# Gap distribution of islands nucleating along a line

Copper adatoms land on a straight step edge of a ruthenium liner, diffuse along it and nucleate islands. This step edge is a model system. The adatoms between two neighbouring islands share a gap of length $y$. The critical size is $i\ge 1$: a nucleus forms when $i+1$ adatoms bind. With $s$ the mean gap, $z=y/s$ and $\phi(z)$ the gap distribution normalised to unit area and unit mean, the result is

$$\text{split rate}\propto y^{2i+3},\qquad \phi\propto z^{i+1}\ (z\to0),\qquad \phi\propto z^{-2}e^{-c\,z^{2i+3}}\ (z\to\infty).$$

**Premises and symbols.** Islands are immobile points that capture every adatom reaching them. The flux $F$ (atoms per length and time) is uniform, and the diffusion coefficient is $D$. Adatoms move independently and may pass one another. Binding is so infrequent that it leaves their steady density $n(x)$ unchanged. Nuclei form at the rate $\sigma n^{i+1}$ per length, with constant $\sigma$. Write

$$\alpha=2i+3,\qquad B=\int_0^1[r(1-r)]^{i+1}dr=\frac{[(i+1)!]^2}{(2i+3)!}.$$

## Route 1: a balance equation for gaps

**Predict:** where in a gap is the adatom density largest?

The steady state obeys $Dn''+F=0$ with $n(0)=n(y)=0$, so

$$n(x)=\frac{F}{2D}\,x(y-x),$$

which peaks at the centre. Nucleation at $x$ has the rate $\sigma(F/2D)^{i+1}[x(y-x)]^{i+1}$ per length. Integration over the gap, with $x=ry$, gives

$$\text{split rate}=k\,y^{\alpha},\qquad k=\sigma\left(\frac{F}{2D}\right)^{i+1}B .$$

**Predict:** how many gaps does a split remove, and how many does it create?

It removes one and creates two. Let $g(y,t)\,dy$ be the number of gaps per length of line with size in $dy$. Then

$$\frac{\partial g}{\partial t}=-k y^{\alpha}g+\frac{2k}{B}\int_y^\infty [y(x-y)]^{i+1}g(x,t)\,dx .$$

Insert $g=s^{-2}\phi(y/s)$ and write $M_q=\int_0^\infty z^q\phi\,dz$, so that $M_0=M_1=1$. The number of gaps per length, $1/s$, grows at the rate $k s^{\alpha-1}M_\alpha$. Hence $\dot s=-\kappa k s^{\alpha+1}$ with $\kappa=M_\alpha$, and

$$\kappa(2\phi+z\phi')=-z^{\alpha}\phi+G(z),\qquad G(z)=\frac{2}{B}z^{i+1}\int_z^\infty (x-z)^{i+1}\phi(x)\,dx .$$

**Small gaps.** Multiplication by $z$ turns the left side into $\kappa(z^2\phi)'$. As $z\to0$, $G\to(2/B)M_{i+1}z^{i+1}$. The integration constant vanishes, because a term $z^{-2}$ in $\phi$ would make $M_0$ infinite. The loss term contributes at most $z^{\alpha+1}M_0$ to $\kappa z^2\phi$, a higher power than $z^{i+3}$. Therefore

$$\phi\to\frac{2M_{i+1}}{(i+3)\,\kappa B}\,z^{i+1}.$$

**Predict:** which term on the right controls large gaps?

Try the loss term. Then $\kappa(2\phi+z\phi')=-z^\alpha\phi$ has the solution

$$\phi=A\,z^{-2}e^{-cz^\alpha},\qquad c=\frac{1}{\alpha\kappa}.$$

Now check $G$. Since $x^\alpha-z^\alpha\ge\alpha z^{\alpha-1}(x-z)$, this solution gives

$$G\le \frac{2(i+1)!}{B}\,z^{i+1}\left(\frac{\kappa}{z^{\alpha-1}}\right)^{i+2}\phi(z).$$

The resulting change of $\ln A$ per unit $z$ is $G/(\kappa z\phi)$, which falls at least as fast as $z^{\,i-(2i+2)(i+2)}$. Its integral to infinity converges, so $A$ tends to a constant and the balance is consistent.

## Route 2: following one marked point

**Density from random walks.** Let adatoms hop between sites a distance $a$ apart at rate $\nu$ in each direction, so $D=\nu a^2$. A walker landing at $x'<x$ reaches $x$ before the island at $0$ with probability $x'/x$. For $x'>x$ the probability is $(y-x')/(y-x)$. Integrated over landing points these give $y/2$, so walkers first reach $x$ at the rate $Fy/2$.

**Predict:** how often does such a walker visit $x$?

After each visit it escapes for good with probability

$$\tfrac12\left(\frac{a}{x}+\frac{a}{y-x}\right)=\frac{ay}{2x(y-x)}.$$

The mean number of visits is the inverse of this, and each lasts $1/(2\nu)$ on average. Multiplying arrival rate, visits and duration, then dividing by $a$, gives $n=Fx(y-x)/(2D)$. Random landing and independent walks make the occupation numbers Poissonian, so the joint density of $i+1$ adatoms at one place is $n^{i+1}$. With $x=ry$ the split rate is again $ky^\alpha$, and the split fraction $r$ has density $[r(1-r)]^{i+1}/B$.

**The marked gap.** Mark a random point of the line and let $X$ be the length of the gap containing it. At a split the point stays in a piece of fraction $u$ with probability $u$, and either piece may be the one. The retained fraction thus has density

$$\frac{2}{B}\,u^{i+2}(1-u)^{i+1}.$$

Define $V=ktX^\alpha$. Between splits $X$ is fixed, and the accumulated split probability rate $\int kX^\alpha dt$ equals the increase of $V$. So $V$ grows by a unit exponential variable $E$ before the next split, which multiplies it by $u^\alpha$. In the stationary state the value $V_b$ just before a split satisfies, in distribution,

$$V_b=E+R,\qquad R=u^\alpha V_b',$$

where $V_b'$ is a copy of $V_b$ and $E,u,V_b'$ are independent. The density of $V_b$ is

$$p_b(v)=e^{-v}\,\langle e^{R}\rangle_{R\le v},$$

where the subscript means that outcomes with $R>v$ contribute zero.

**Predict:** how does $p_b$ translate into gaps seen at a fixed time?

Splits occur at rate $V$ per unit of $\ln t$, so the density of $V$ at a fixed time is proportional to $p_b(v)/v$. Put $Y=(kt)^{1/\alpha}X$, so $V=Y^\alpha$ and $dV=\alpha Y^{\alpha-1}dY$. A random point selects gaps in proportion to length, and division by $Y$ removes this bias:

$$f(Y)\propto Y^{-2}\,p_b(Y^\alpha).$$

**Large gaps.** Let $b_n=\langle u^{n\alpha}\rangle$. Integration by parts over $E$ gives $\langle V_b^n\rangle=n\langle V_b^{n-1}\rangle+\langle R^n\rangle$, while $\langle R^n\rangle=b_n\langle V_b^n\rangle$. Hence

$$\langle V_b^n\rangle=\frac{n!}{\prod_{j=1}^n(1-b_j)},\qquad \langle e^R\rangle=1+\sum_{n\ge1}\frac{b_n}{\prod_{j=1}^n(1-b_j)}=\prod_{j\ge1}\frac{1}{1-b_j}.$$

The sum telescopes. The product is finite because $b_n$ falls as $n^{-(i+2)}$. So $p_b\propto e^{-v}$ and $f\propto Y^{-2}e^{-Y^\alpha}$ at large $Y$. With $z=Y/\langle Y\rangle$ this is the stated decay, and $c=\langle Y\rangle^\alpha=kts^\alpha$. Route 1 gives the same constant, since $\dot s=-\kappa ks^{\alpha+1}$ integrates to $s^{-\alpha}=\alpha\kappa kt$ in the scaled state.

**Small gaps.** As $v\to0$, $p_b(v)$ approaches the probability that $u^\alpha V_b'\le v$. The density of $u$ near zero is $(2/B)u^{i+2}$, so

$$p_b(v)\to\frac{2}{(i+3)B}\left\langle V_b^{-(i+3)/\alpha}\right\rangle v^{(i+3)/\alpha}.$$

The average is finite because $V_b\ge E$ and $(i+3)/\alpha<1$ for $i\ge1$. Then $f\propto Y^{-2}Y^{i+3}=Y^{i+1}$.

## The case $i=1$ in numbers

**Predict:** which three exponents follow for $i=1$?

The split rate goes as $y^5$, the rise as $z^2$ and the leading decay as $e^{-cz^5}$. To find $c$, multiply the equation for $\phi$ by $z^q$ and integrate:

$$\kappa(q-1)M_q=(1-\beta_q)M_{q+5},\qquad \beta_q=\frac{5!}{(q+3)(q+4)(q+5)}.$$

The limit $q\to1$ gives $\kappa=mM_6$ with $m=-\beta'_1=\tfrac14+\tfrac15+\tfrac16$. Starting from $M_0=M_1=1$, repeated use gives

$$\frac{M_{5n}}{M_{5n+1}}=m\prod_{j=1}^{n-1}\left(1-\frac1{5j}\right)\frac{1-\beta_{5j+1}}{1-\beta_{5j}} .$$

The large-gap form makes this ratio approach $(c/n)^{1/5}$. Since $\prod_{j=1}^{n-1}(1-\frac1{5j})\to n^{-1/5}/\Gamma(\tfrac45)$,

$$c=\left[\frac{m}{\Gamma(4/5)}\prod_{j=1}^{\infty}\frac{1-\beta_{5j+1}}{1-\beta_{5j}}\right]^5=0.0581,\qquad \kappa=\frac1{5c}=3.44.$$

For the model edge take a flux of 0.001 nm⁻¹ s⁻¹ for 100 s, and assumed values $D=$ 10000 nm² s⁻¹, $\sigma=$ 1 nm s⁻¹ and an atomic spacing of 0.25 nm. Then

$$s=\left(\frac{c}{kt}\right)^{1/5}=370\ \text{nm}.$$

Three ratios test the premises: $\sigma s/D=$ 0.037 for infrequent binding, $s^2/(\pi^2Dt)=$ 0.014 for a steady density, and a covered fraction of 0.025 for point islands. Each is below one tenth.

How far does each limiting form describe the gap distribution? The plot compares the full $\phi(z)$ for $i=1$, obtained from the moment equation, with its small-gap and large-gap limits at $c=$ 0.0581. The full curve falls below the $z^2$ rise well before the mean gap, $z=1$, and nearly merges with the large-gap form by $z=2$.

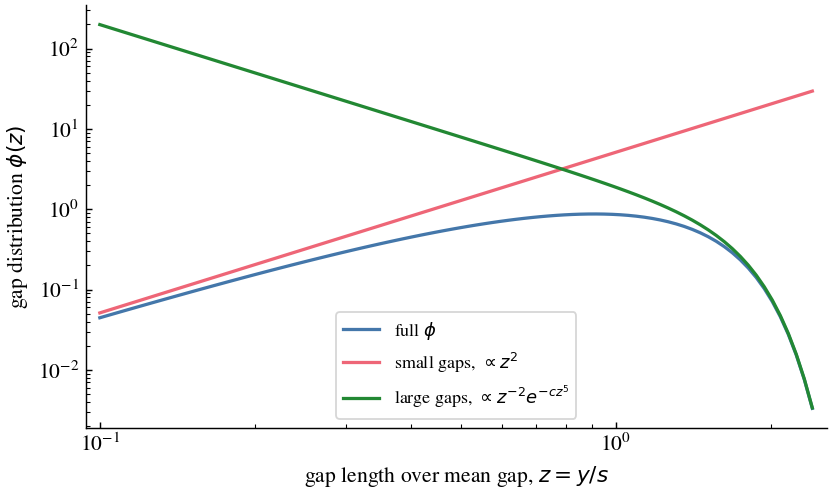

## What each route assumes

Both routes use the premises stated at the start, constant $k$ and a scaled state that has forgotten the initial gaps.

- **Route 1** takes the rate law $\sigma n^{i+1}$ as given. It assumes a smooth $\phi$ with finite moments, and it establishes the large-gap form as a self-consistent balance.
- **Route 2** obtains the power $n^{i+1}$ from independent walkers. It assumes that the marked gap has reached its stationary law, and it then derives both limits from $V_b=E+R$.

**Last prediction:** what changes for $i=1$ if two adatoms bind at their first encounter?

The premise of infrequent binding is then dropped, and $\sigma$ no longer enters. At lowest order in the flux, the split rate is built from $F^2$, $D$ and $y$. Dimensions require $F^2y^4/D$. The exponent 5 therefore belongs to infrequent binding.